# Choosing the tilt for a channelled helium ion

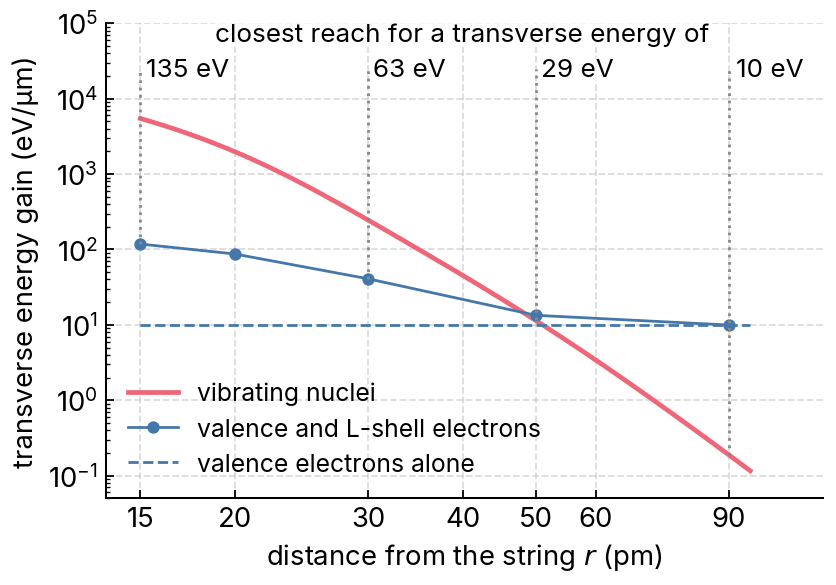

**The need.** A 2 MeV helium ion is to cross a silicon crystal 0.2 µm thick, nearly parallel to the ⟨100⟩ atomic strings. It enters 90 pm from the nearest string. Wherever it can go, electrons should scatter it at least as strongly as the vibrating nuclei do. The crystal holder tilts in steps of 0.05°. Which is the largest tilt with a safe margin?

The curves come from a model of the ion's random kicks at room temperature and constant beam energy $E$.

**At the surface.** The ion starts with the potential energy labelled above 90 pm. A tilt $\theta$ (in radians) adds $E\theta^2$ to this transverse energy.

**The limit.** Follow the salmon curve to where it meets the line with blue points. The dotted line there carries the highest transverse energy we can allow. Subtract the starting label from it: 19 eV remain for tilt and scattering together.

**Inside the crystal.** Kicks raise the transverse energy along the way. At the limit, the two gains add up to about 25 eV/µm, and farther from the string the sum is smaller. Over 0.2 µm the average gain is therefore at most

$$25 \times 0.2 = 5\ \text{eV},$$

which leaves 14 eV for the tilt.

| Tilt | $E\theta^2$ | Left of 14 eV |
|---|---|---|
| 0.10° | 6.1 eV | 7.9 eV |
| 0.15° | 13.7 eV | 0.3 eV |
| 0.20° | 24.4 eV | none |

**The choice: 0.10°, with a margin of about 8 eV.** The margin has work to do. Kicks are random, and over this path they spread the ions' energies by roughly 6 eV about the average. At 0.15° many ions would cross the limit; at 0.10° most stay within it.

**Why crossing matters.** Move one dotted line inward from the limit and compare how far each curve climbs. The electron gain triples. Read the factor for the nuclei: an ion that strays there gains transverse energy much faster than electrons alone could supply it. With that energy it can come still closer to a string on a later approach.